## Parity condition for spacer-process decomposition

### Premises and conventions

A layout of metal wires is to be formed by a spacer process in which the spacers become the dielectric. The process model rests on four premises.

1. Mandrels are printed, and a spacer covers every mandrel sidewall. After the mandrels are removed, metal fills both the former mandrel regions and the regions outside the spacers.
2. Every wire lies wholly in one kind of region. A wire in a former mandrel region belongs to the mandrel class, and a wire outside the spacers belongs to the non-mandrel class.
3. Spacers on facing mandrels do not touch, so each spacer has a former mandrel region on one side and a non-mandrel region on the other.
4. The constraints are finite in number. Each of them either relates two distinct wires or forces the class of one wire, and no wire is forced more than once.

By premise 3, two wires that face each other across a single spacer must be in different classes. Other pairs may be required to share a class; a reason for such a request is derived in the illustration.

The wires are the vertices of a graph $G$. Each pair constraint is an edge $e$ with a label $d_e$:

- $d_e=0$ for a same-class edge,
- $d_e=1$ for a different-class edge.

Parallel edges are allowed, since one pair may carry several constraints. A cycle is a closed path with distinct vertices and distinct edges. Two parallel edges therefore form a cycle of length two.

The class of wire $v$ is written $x_v$, with $x_v=0$ for mandrel and $x_v=1$ for non-mandrel. An edge $e$ between $u$ and $v$ is satisfied when

$$x_u+x_v\equiv d_e \pmod 2. \tag{1}$$

For $d_e=0$ this holds when the two values are equal, and for $d_e=1$ when they differ.

### Forced classes as edges

A forced class concerns one wire, whereas (1) concerns two. To bring both into one form, add a reference vertex $r$ that stands for the mandrel class, with $x_r=0$. If wire $a$ is forced to the value $f_a$, join $a$ to $r$ by an edge with label $f_a$. Condition (1) for this edge reads $x_a+0\equiv f_a$, which is the forced class.

Call the enlarged graph $G^+$. Fixing $x_r=0$ costs no generality. If an assignment satisfies all edges of $G^+$ but has $x_r=1$, replace every $x_v$ by $1-x_v$. Then

$$(1-x_u)+(1-x_v)=2-(x_u+x_v)\equiv x_u+x_v \pmod 2,$$

so every edge remains satisfied, and now $x_r=0$. Hence the layout has a consistent assignment if and only if all edges of $G^+$ can be satisfied together.

### Theorem

*A consistent assignment exists if and only if every cycle of $G^+$ contains an even number of different-class edges.*

If no class is forced, $r$ is isolated and lies on no cycle. The condition then refers to the cycles of $G$.

### Necessity

Suppose that an assignment satisfies every edge. Let a cycle $C$ have vertices $v_1,\dots,v_n$ in order, with $v_{n+1}=v_1$, and let $e_k$ be its edge between $v_k$ and $v_{k+1}$. Adding (1) over the cycle gives

$$\sum_{k=1}^{n} d_{e_k}\equiv\sum_{k=1}^{n}\left(x_{v_k}+x_{v_{k+1}}\right)=2\sum_{k=1}^{n}x_{v_k}\equiv 0 \pmod 2,$$

because each vertex of the cycle belongs to two of its edges. The left side counts the different-class edges of $C$, so their number is even.

### Sufficiency

Suppose that every cycle of $G^+$ has an even number of different-class edges. An assignment is now constructed.

**Construction.** In each connected component choose a spanning tree and a root $\rho$; in the component of $r$ take $\rho=r$. Set $x_\rho=0$. For any other vertex $v$, let $x_v$ be 0 or 1 according to

$$x_v\equiv\sum_{e\in P(\rho,v)}d_e \pmod 2, \tag{2}$$

where $P(\rho,v)$ is the path from $\rho$ to $v$ in the tree. This path is unique, so $x_v$ is well defined.

**Tree edges.** Let $e$ be a tree edge between $u$ and $v$, with $u$ nearer the root. The path to $v$ is the path to $u$ followed by $e$, so $x_v\equiv x_u+d_e$. Therefore

$$x_u+x_v\equiv 2x_u+d_e\equiv d_e \pmod 2,$$

and (1) holds.

**Remaining edges.** Let $e$ be an edge between $u$ and $v$ that is not in the tree. The tree paths from $\rho$ to $u$ and to $v$ coincide up to some last common vertex $w$. Let $p$ and $q$ be the numbers of different-class edges on the tree paths from $w$ to $u$ and from $w$ to $v$. By (2),

$$x_u+x_v\equiv(x_w+p)+(x_w+q)\equiv p+q \pmod 2. \tag{3}$$

The two paths from $w$ share no vertex other than $w$. Together with $e$ they form a cycle, which contains $p+q+d_e$ different-class edges. By hypothesis this number is even, so $p+q\equiv d_e$. Inserting this into (3) gives (1). If $w$ coincides with $u$ or $v$, one path is empty and the argument is unchanged.

All edges are satisfied, and $x_r=0$. This proves the theorem. $\square$

### Consequences of the proof

**Cycles to be tested.** The sufficiency proof used one cycle for each edge outside the trees. Let $G^+$ have $n$ vertices, $m$ edges and $c$ components. The trees contain $n-c$ edges, so it is enough to test $m-n+c$ cycles.

**Number of assignments.** In a satisfied component, the value at the root fixes all other values, since (1) determines $x_v$ from $x_u$ along each tree edge. Either root value works, by the complement argument above. The component of $r$ has its root value fixed at 0, and each of the other $c-1$ components has two choices. A consistent layout thus has $2^{\,c-1}$ assignments.

**Forced wires.** A cycle through $r$ consists of two edges from $r$ to forced wires $a$ and $b$, and a path in $G$ between $a$ and $b$. If the path has $q$ different-class edges, the theorem requires

$$q+f_a+f_b\equiv 0 \pmod 2. \tag{4}$$

With one forced wire there is no such cycle. Forcing a single wire therefore never destroys consistency; it selects one of the two complementary assignments of that wire's component.

### A power rail beside signal tracks

Let a power rail $T_0$ be forced to the mandrel class. Beside it lie parallel signal tracks $T_1,\dots,T_N$, and each neighbouring pair in the sequence $T_0,T_1,\dots,T_N$ faces across one spacer. These pairs give a chain of $N$ different-class edges. The path from $r$ to $T_i$ has one same-class edge and $i$ different-class edges, so (2) gives

$$x_{T_i}\equiv i \pmod 2. \tag{5}$$

Odd-numbered tracks are non-mandrel, and even-numbered tracks are mandrel.

Now require $T_i$ and $T_j$, with $1\le i<j\le N$, to share a class. The new edge closes a cycle with the $j-i$ different-class edges between them. The request can be met if and only if $j-i$ is even.

If a second rail, also forced to the mandrel class, follows $T_N$ across one more spacer, the path between the rails has $N+1$ different-class edges. With $f_a=f_b=0$, condition (4) requires $N$ to be odd.

### Numerical illustration

Take a model layout with one rail and four signal tracks. The rail is 48 nm wide, each track is drawn 16 nm wide, and the drawn spacer thickness is $s_0=$ 16 nm. Let the mandrel edges stand at their drawn positions, while every spacer is thicker than drawn by $\delta=$ 1 nm.

**Why a same-class request arises.** A mandrel track keeps its drawn width $w$, because its edges are mandrel edges. A non-mandrel track lies between two mandrel edges that are $w+2s_0$ apart, and a spacer of thickness $s_0+\delta$ stands on each. Its width is

$$w+2s_0-2(s_0+\delta)=w-2\delta. \tag{6}$$

For $\delta\ne0$, two tracks of equal drawn width thus remain equal if and only if they share a class. A request for matched widths is a same-class edge.

The plot below shows the widths of both classes against $\delta$, for a drawn track width of 16 nm and a drawn spacer thickness of 16 nm; negative $\delta$ means spacers thinner than drawn. The two lines meet only at $\delta=0$. Thicker spacers make the non-mandrel track narrower than the mandrel track, and thinner spacers make it wider.

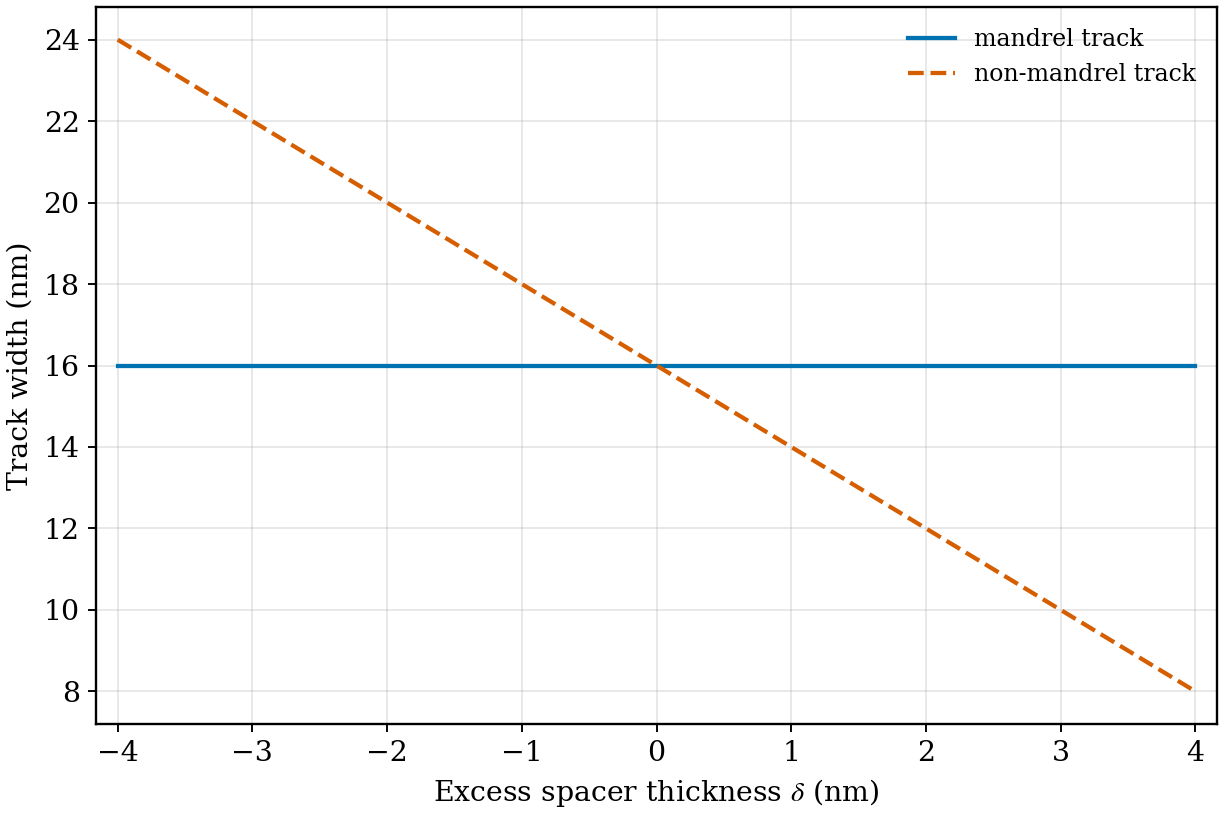

**Request A: match $T_2$ and $T_4$.** The graph $G^+$ has 6 vertices ($r$, the rail and four tracks), 6 edges and one component, so there is $6-6+1=1$ cycle to test. It is $T_2T_3T_4T_2$, with two different-class edges. The request is consistent, and the number of assignments is $2^0=1$. Equation (5) and equation (6) give the following result, with positions measured from the outer edge of the rail.

| Track | Class | Drawn left edge (nm) | Width with thicker spacers (nm) |
|---|---|---|---|
| $T_1$ | non-mandrel | 64.0 | 14.0 |
| $T_2$ | mandrel | 96.0 | 16.0 |
| $T_3$ | non-mandrel | 128.0 | 14.0 |
| $T_4$ | mandrel | 160.0 | 16.0 |

The matched tracks $T_2$ and $T_4$ have equal widths. Because the rail is forced to the mandrel class, they also keep their drawn width.

**Request B: match $T_1$ and $T_4$ instead.** The cycle is now $T_1T_2T_3T_4T_1$, with three different-class edges. The number is odd, so no assignment exists. If the request is dropped and the chain is kept, $T_1$ and $T_4$ differ in width by $2\delta=$ 2.0 nm.

**Count by enumeration.** The two verdicts can be checked without the theorem. Give each different-class edge the factor $(x_u-x_v)^2$ and each same-class edge the factor $1-(x_u-x_v)^2$. For values 0 and 1, a factor is 1 if its edge is satisfied and 0 otherwise. With $x_r=0$, the product over all edges, summed over the $2^5$ assignments of the rail and the tracks, counts the consistent ones. The sum is 1 for request A and 0 for request B, in agreement with the parity of the two cycles.